# Warpage of a copper–alumina–copper plate with unequal copper thickness

## Question

I have a square direct-bonded copper plate: a ceramic core with full copper sheets on both faces, the upper sheet thicker than the lower. It is flat and free of stress at 313 K, and I cool it uniformly to 293 K with no load or clamp. Which way does it bend, what is its curvature, and how far do the corners move relative to the centre?

| Quantity | Value |
|---|---|
| side length $L$ | 40 mm |
| lower copper thickness $t_1$ | 0.2 mm |
| ceramic thickness $h$ | 0.6 mm |
| upper copper thickness $t_2$ | 0.3 mm |
| copper $C_{11}$, $C_{12}$, $C_{44}$ | 168.3, 121.2, 75.7 GPa |
| copper expansion coefficient $\alpha_f$ | 16.5 ppm/K |
| ceramic Young's modulus $E_c$ (assumed) | 350 GPa |
| ceramic Poisson's ratio $\nu_c$ (assumed) | 0.22 |
| ceramic expansion coefficient $\alpha_c$ (assumed) | 7 ppm/K |

The copper data are compiled values: the elastic constants at room temperature from Blaschke, the expansion coefficient at the final temperature from Kaye and Laby Online (NPL). The ceramic is a model alumina layer. Please treat all layers as linear elastic, isotropic and perfectly bonded, with properties constant over this temperature interval.

## Answer

**The plate becomes a shallow bowl, with its corners 22.6 µm above its centre.** The curvature follows from two conditions: no net force and no net bending moment.

### 1. Strain and stress

Let $z$ point upward through the thickness, and let $\Delta T$ be the final minus the initial temperature. For small slopes, take the displacements

$$u=x(\varepsilon_0+\kappa z),\qquad v=y(\varepsilon_0+\kappa z),\qquad w=-\tfrac12\kappa(x^2+y^2)+g(z).$$

The function $g$ accounts for the change in thickness. All shear strains vanish, and both in-plane normal strains equal

$$\varepsilon(z)=\varepsilon_0+\kappa z .$$

With this convention, $\kappa>0$ is a dome and $\kappa<0$ is a bowl, seen from above.

The upper and lower faces are free, so set $\sigma_{zz}=0$. Hooke's law for equal in-plane stresses reads $\varepsilon=\sigma(1-\nu)/E+\alpha\Delta T$, which gives

$$\sigma(z)=M(z)\,[\varepsilon_0+\kappa z-\alpha(z)\Delta T],\qquad M=\frac{E}{1-\nu}.$$

This stress depends on $z$ alone and has no component acting on a horizontal plane. It therefore satisfies equilibrium inside each layer and at each interface. At the free edges I impose zero force and zero moment per unit length, which is the plate-theory form of the edge condition.

### 2. Force and moment balance

Define the thickness integrals

$$A=\int M\,dz,\quad B=\int Mz\,dz,\quad D=\int Mz^2\,dz,$$

$$N_T=\int M\alpha\Delta T\,dz,\quad M_T=\int M\alpha\Delta T\,z\,dz .$$

Then $\int\sigma\,dz=0$ and $\int\sigma z\,dz=0$ become

$$A\varepsilon_0+B\kappa=N_T,\qquad B\varepsilon_0+D\kappa=M_T .$$

Multiply the second equation by $A$, the first by $B$, and subtract:

$$\boxed{\kappa=\frac{A M_T-B N_T}{AD-B^2}},\qquad \varepsilon_0=\frac{D N_T-B M_T}{AD-B^2}.$$

The denominator is positive for positive $M$, because

$$AD-B^2=\tfrac12\iint M(z)M(z')(z-z')^2\,dz\,dz' .$$

The height chosen for $z=0$ does not affect $\kappa$. Raising the origin by $c$ changes $B$ to $B-cA$, $D$ to $D-2cB+c^2A$ and $M_T$ to $M_T-cN_T$; the added terms cancel in both numerator and denominator.

### 3. Biaxial moduli

I model the copper as a polycrystal with randomly oriented grains. Its bulk modulus is

$$k=\frac{C_{11}+2C_{12}}{3},$$

which is 137 GPa. For the shear modulus $\mu$ I take the mean of the Voigt and Reuss averages,

$$\mu_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})},$$

so $\mu$ is 47.5 GPa. Inserting $E=9k\mu/(3k+\mu)$ and $\nu=(3k-2\mu)/[2(3k+\mu)]$ into $E/(1-\nu)$ gives

$$M_f=\frac{18k\mu}{3k+4\mu}.$$

The results are:

- copper: $M_f$ = 195 GPa
- ceramic: $M_c=E_c/(1-\nu_c)$ = 449 GPa

### 4. Integrals for this plate

Put $z=0$ at the middle of the ceramic. Integrating layer by layer,

$$A=M_ch+M_f(t_1+t_2),$$

$$B=\tfrac12M_f(t_2-t_1)(h+t_1+t_2),$$

$$D=\frac{M_ch^3}{12}+\frac{M_f}{3}\left[\left(\frac h2+t_1\right)^3+\left(\frac h2+t_2\right)^3-\frac{h^3}{4}\right],$$

$$N_T=\Delta T\,[\alpha_cM_ch+\alpha_fM_f(t_1+t_2)],\qquad M_T=\alpha_f\Delta T\,B .$$

The ceramic contributes nothing to $B$ or $M_T$ because it is centred on $z=0$. With $\Delta T$ = -20 K:

| Integral | Value |
|---|---|
| $A$ | 367 GPa mm |
| $B$ | 10.7 GPa mm² |
| $D$ | 26.7 GPa mm³ |
| $N_T$ | −69.8 MPa mm |
| $M_T$ | −3.54 MPa mm² |

### 5. Curvature and corner height

The numerator $AM_T-BN_T$ is −548 GPa MPa mm³, and the denominator $AD-B^2$ is 9680 GPa² mm⁴. Their quotient has the unit MPa/(GPa mm), which is 1/m. Hence

**κ = −0.0566 1/m, with a radius of curvature of 17.7 m.**

A corner has $x^2+y^2=L^2/2$, so it stands above the centre by

$$w_{\rm corner}-w_{\rm centre}=-\frac{\kappa L^2}{4},$$

which is **22.6 µm**.

### 6. Why the unequal copper matters

Substituting the expressions for $N_T$ and $M_T$ into the numerator cancels the copper–copper terms:

$$\kappa=\frac{(\alpha_f-\alpha_c)\Delta T\,M_ch\,B}{AD-B^2}.$$

Equal copper sheets give $B=0$ and hence no curvature. Here $t_2>t_1$ makes $B$ positive, while $\alpha_f>\alpha_c$ and cooling make $(\alpha_f-\alpha_c)\Delta T$ negative. The plate therefore bends toward its thicker copper side. Heating from the same flat state would reverse the bend.

The corner height above the centre is plotted against the upper copper thickness $t_2$, with the lower copper held at 0.2 mm, the ceramic at 0.6 mm, the side length at 40 mm and the cooling from 313 K to 293 K. It passes through zero at equal copper thickness: a thinner upper sheet gives a dome, with the corners below the centre, and a thicker one gives a bowl.

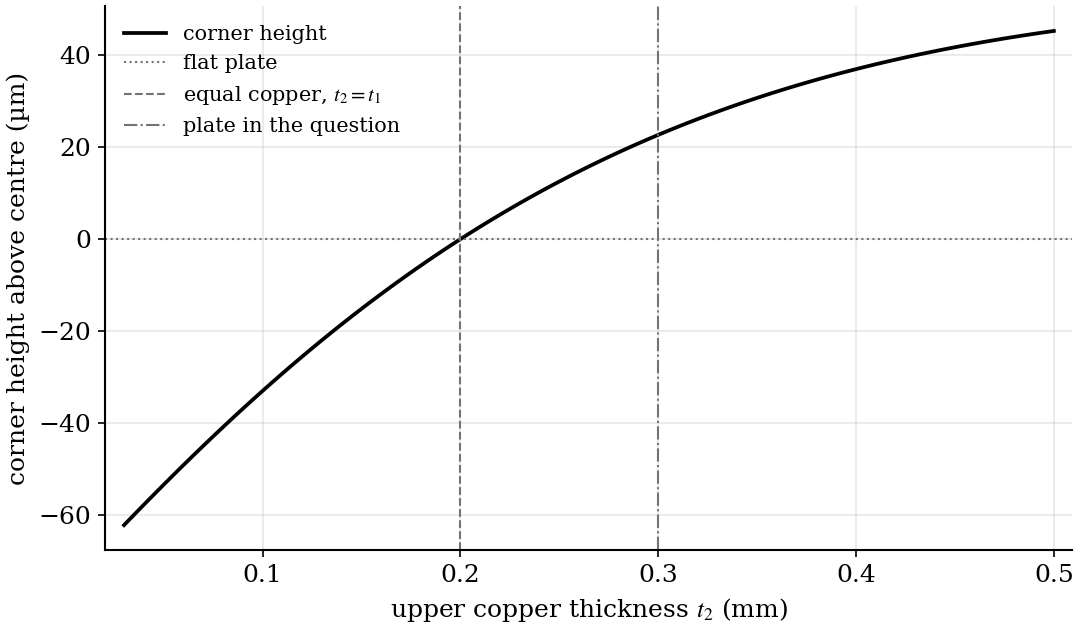

Zero curvature does not mean zero stress. With $B=0$, the force balance gives $\varepsilon_0=N_T/A$, which lies between the two free thermal strains, so copper and ceramic still pull against each other.

For the plate in the question, the stresses at the layer faces are:

| Layer | Lower face | Upper face |
|---|---|---|
| upper copper | 24.2 MPa | 20.9 MPa |
| ceramic | −14.3 MPa | −29.5 MPa |
| lower copper | 33.0 MPa | 30.8 MPa |

Positive values are tensile. Stress varies linearly within a layer, so both copper sheets are in tension throughout and the ceramic is in compression throughout. These stresses, like the curvature, are results for the model with the assumed ceramic properties.